## Appendix: Largest droplet evaporated before the substrate in aerosol-assisted CVD

A mist droplet enters a hot gas layer above a substrate and loses solvent as it crosses. The derivation finds the entry diameter below which the droplet vanishes before it arrives. It has three parts: the evaporation rate of a droplet of given size, the shrinkage that follows from this rate, and the comparison of lifetime with crossing time.

### Premises and conventions

1. The droplet is a sphere of diameter $d$ and radius $a=d/2$. It consists of one volatile liquid of constant density $\rho_l$. The dissolved precursor is assigned zero volume and zero effect on the vapour pressure, so "vanishing" means complete loss of the solvent.
2. The gas is a binary mixture of solvent vapour, with mass fraction $Y$, and a carrier gas that does not dissolve in the liquid. The gas density $\rho_g$ and the diffusion coefficient $D$ are uniform and constant, with values taken at one reference state.
3. Diffusion obeys Fick's law: the vapour mass flux relative to the mass-average velocity is $-\rho_g D\,dY/dr$, with $r$ measured from the droplet centre.
4. The droplet moves with the surrounding gas, without slip, and is isolated from other droplets. The gas problem is then spherically symmetric, with $Y\to Y_\infty$ as $r\to\infty$.
5. The droplet temperature and the total pressure are constant, and the effect of curvature on the vapour pressure is left out. The vapour mass fraction at the surface therefore has a constant value $Y_s$, with $0\le Y_\infty<Y_s<1$.
6. Evaporation is quasi-steady: at each instant the gas has the steady profile that belongs to the current radius, and the recession speed of the surface is left out of the gas problem.
7. The hot layer has thickness $\delta$ and uniform conditions. The droplet enters it with diameter $d_0$ at time $t=0$ and moves towards the substrate at constant speed $u$. Arrival means that its centre has travelled the distance $\delta$.

Premises 1 to 6 are applied down to zero diameter. The evaporation rate $\dot m$ is counted positive when mass leaves the droplet.

### Step 1: Evaporation rate at a given diameter

In the steady state, conservation of total mass makes the flow through every concentric sphere equal:

$$4\pi r^2\rho_g v=\dot m ,$$

where $v$ is the radial mass-average velocity. The carrier gas is conserved as well, so its flow is also the same through every sphere. This flow is zero at the surface, because the carrier does not enter the liquid, and hence it is zero everywhere. The total flow is thus the vapour flow, which is the sum of an advective and a diffusive part:

$$\dot m=\dot m\,Y-4\pi r^2\rho_g D\,\frac{dY}{dr}.$$

Collecting the terms in $\dot m$ and separating the variables gives

$$\frac{\dot m}{4\pi\rho_g D}\,\frac{dr}{r^2}=-\frac{dY}{1-Y}.$$

The left side is integrated from $r=a$ to infinity, and the right side from $Y_s$ to $Y_\infty$:

$$\frac{\dot m}{4\pi\rho_g D\,a}=\Big[\ln(1-Y)\Big]_{Y_s}^{Y_\infty}=\ln\frac{1-Y_\infty}{1-Y_s}.$$

Define the mass-transfer number

$$B=\frac{Y_s-Y_\infty}{1-Y_s}.$$

Adding 1 gives

$$1+B=\frac{1-Y_s+Y_s-Y_\infty}{1-Y_s}=\frac{1-Y_\infty}{1-Y_s},$$

so that

$$\dot m=4\pi a\,\rho_g D\ln(1+B)=2\pi d\,\rho_g D\ln(1+B).$$

The rate is proportional to the diameter, not to the surface area. Integrating from $r$ instead of $a$ gives the corresponding profile,

$$Y(r)=1-(1-Y_\infty)(1+B)^{-a/r}.$$

It equals $Y_s$ at $r=a$ and tends to $Y_\infty$ at large $r$, as required.

The logarithm contains the outward flow caused by evaporation itself. If the advective term $\dot m Y$ were dropped, the same integration would give $Y_s-Y_\infty$ in place of $\ln(1+B)$. Since

$$\ln(1+B)=\int_{Y_\infty}^{Y_s}\frac{dY}{1-Y}$$

and the integrand exceeds 1 for $0<Y<1$, the advective term raises the evaporation rate.

### Step 2: The diameter-squared law

The liquid mass is $m=\pi\rho_l d^3/6$, and it decreases at the rate $\dot m$:

$$\frac{dm}{dt}=\frac{\pi}{2}\rho_l d^2\frac{dd}{dt}=-2\pi d\,\rho_g D\ln(1+B).$$

Division by $\pi\rho_l d/4$, which is nonzero while the droplet exists, gives

$$2d\,\frac{dd}{dt}=\frac{d(d^2)}{dt}=-K,\qquad K=\frac{8\rho_g D\ln(1+B)}{\rho_l}.$$

By premises 1, 2 and 5, $K$ is constant. Integration from the entry condition yields

$$d^2(t)=d_0^2-Kt,\qquad 0\le t\le\tau,\qquad \tau=\frac{d_0^2}{K},$$

where $\tau$ is the droplet lifetime.

This lifetime can be compared with the time $a_0^2/D$ for diffusion over the initial radius $a_0=d_0/2$:

$$\frac{a_0^2/D}{\tau}=\frac{K}{4D}=\frac{2\rho_g}{\rho_l}\ln(1+B).$$

The ratio does not depend on the droplet size. A small value means that vapour diffuses over one initial radius in a small part of the lifetime, which is the separation of times behind premise 6.

### Step 3: Comparison with the crossing time

At constant speed the droplet reaches the substrate after the time $\delta/u$, unless it has vanished. It vanishes first if $\tau<\delta/u$, that is, if

$$\frac{d_0^2}{K}<\frac{\delta}{u}.$$

Both sides are positive, so this condition is equivalent to

$$\boxed{\,d_0<d_*=\sqrt{\frac{K\delta}{u}}=\sqrt{\frac{8\rho_g D\,\delta\,\ln(1+B)}{\rho_l u}}\,}$$

A droplet with $d_0=d_*$ vanishes just as it reaches the substrate. The critical diameter $d_*$ is therefore the upper bound of the sizes that evaporate within the layer.

Three consequences follow from the same law.

**Smaller droplets.** For $d_0<d_*$ the droplet vanishes after travelling the distance

$$z_v=u\tau=\delta\,\frac{d_0^2}{d_*^2}.$$

**Larger droplets.** For $d_0>d_*$ the droplet arrives as liquid. Setting $t=\delta/u$ gives its arrival diameter $d_s$, and the cube of $d_s/d_0$ gives the mass fraction $f$ that remains:

$$d_s=\sqrt{d_0^2-d_*^2},\qquad f=\left(1-\frac{d_*^2}{d_0^2}\right)^{3/2}.$$

**Limiting speed.** For a given $d_0$, with $K$ and $\delta$ held fixed, evaporation is complete before arrival if $u<K\delta/d_0^2$.

### Numerical illustration: a toluene-type mist for tungsten oxide films

The model mist carries a tungsten precursor, treated as in premise 1. Its solvent has the molecular mass of toluene, C₇H₈, $M_v=$ 92.14 amu. The carrier is nitrogen with $M_c=$ 28.01 amu. The total pressure is $p=$ 1 atm and the reference temperature is $T=$ 450 K. The hot layer is 1 mm thick, and the droplets cross it at 20 cm/s.

The remaining parameters are assumed:

- liquid density $\rho_l=$ 850 kg/m³;
- diffusion coefficient $D=$ 0.2 cm²/s at the reference state;
- vapour mole fraction $x_s=$ 0.15 at the droplet surface;
- vapour mole fraction $x_\infty=$ 0.02 far from the droplet.

The results below therefore belong to this model mist.

**Gas density.** The reference density is taken as that of the pure carrier, treated as an ideal gas:

$$\rho_g=\frac{pM_c}{k_BT}.$$

This gives $\rho_g=$ 0.759 kg/m³.

**Mass fractions.** A mole fraction $x$ of vapour corresponds to the mass fraction

$$Y=\frac{xM_v}{xM_v+(1-x)M_c}.$$

Hence $Y_s=$ 0.367 and $Y_\infty=$ 0.0629. The mass-transfer number is $B=$ 0.481, and $\ln(1+B)=$ 0.393.

**Evaporation constant.** The formula of Step 2 gives $K=$ 0.0561 mm²/s. The ratio of diffusion time to lifetime is $K/(4D)=$ 7.01 × 10⁻⁴.

**Critical diameter.** The crossing time is $\delta/u=$ 5 ms, and so

$$d_*=\sqrt{K\delta/u}=16.7\ \mu\mathrm{m}.$$

Without the advective term of Step 1, the critical diameter would be 14.7 µm.

Two entry diameters, one on each side of $d_*$, show the two outcomes:

| Entry diameter (µm) | Lifetime $\tau$ (ms) | Outcome |
|---|---|---|
| 10 | 1.78 | vanishes after travelling 0.357 mm |
| 20 | 7.13 | arrives with diameter 10.9 µm |

The larger droplet still holds a fraction 0.163 of its initial liquid mass on arrival. With the same $K$ and $\delta$, it would vanish before the substrate at speeds below 14.0 cm/s.

The critical diameter $d_*$ is plotted against the droplet speed $u$, with the layer thickness fixed at 1 mm and $K$ at 0.0561 mm²/s. Droplets that enter with a diameter below the curve vanish before the substrate, and those above it arrive as liquid. The horizontal lines for entry diameters of 10 µm and 20 µm lie on opposite sides of the curve at 20 cm/s, and each meets the curve at its own limiting speed, 56.1 cm/s for the smaller droplet and 14.0 cm/s for the larger.

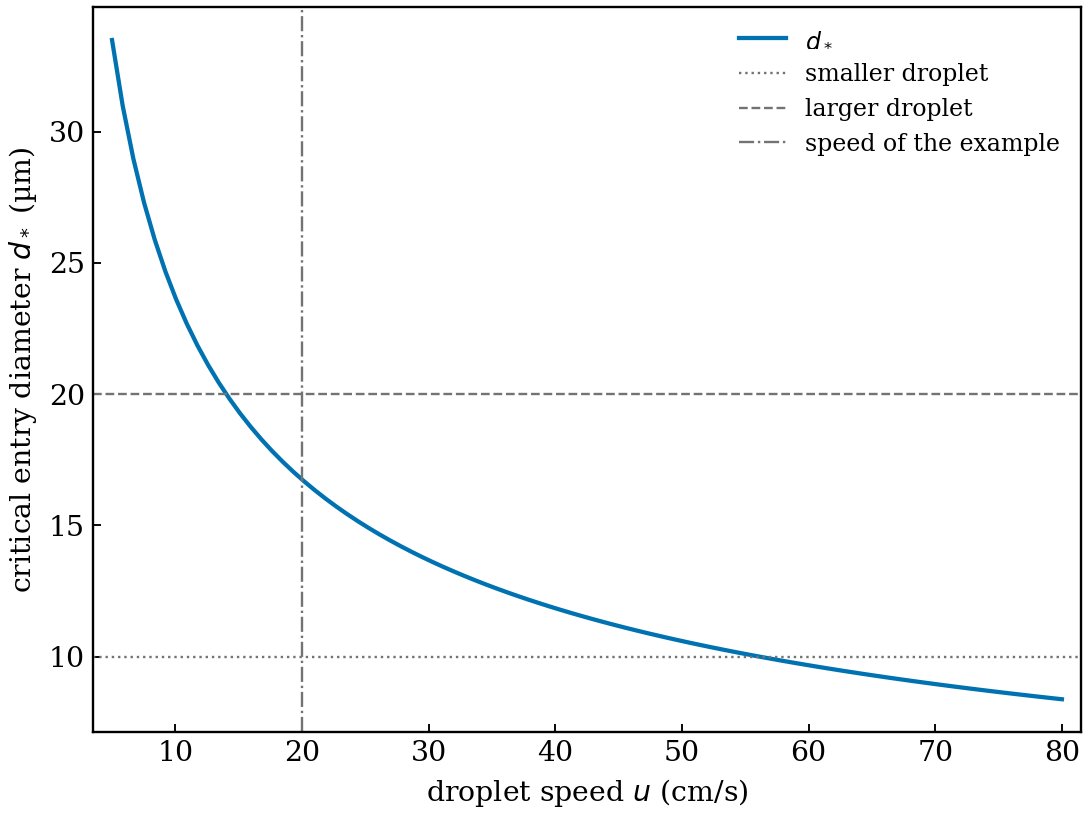

For the stated layer and speed, the model mist thus evaporates completely before the substrate if every droplet enters with a diameter below 16.7 µm.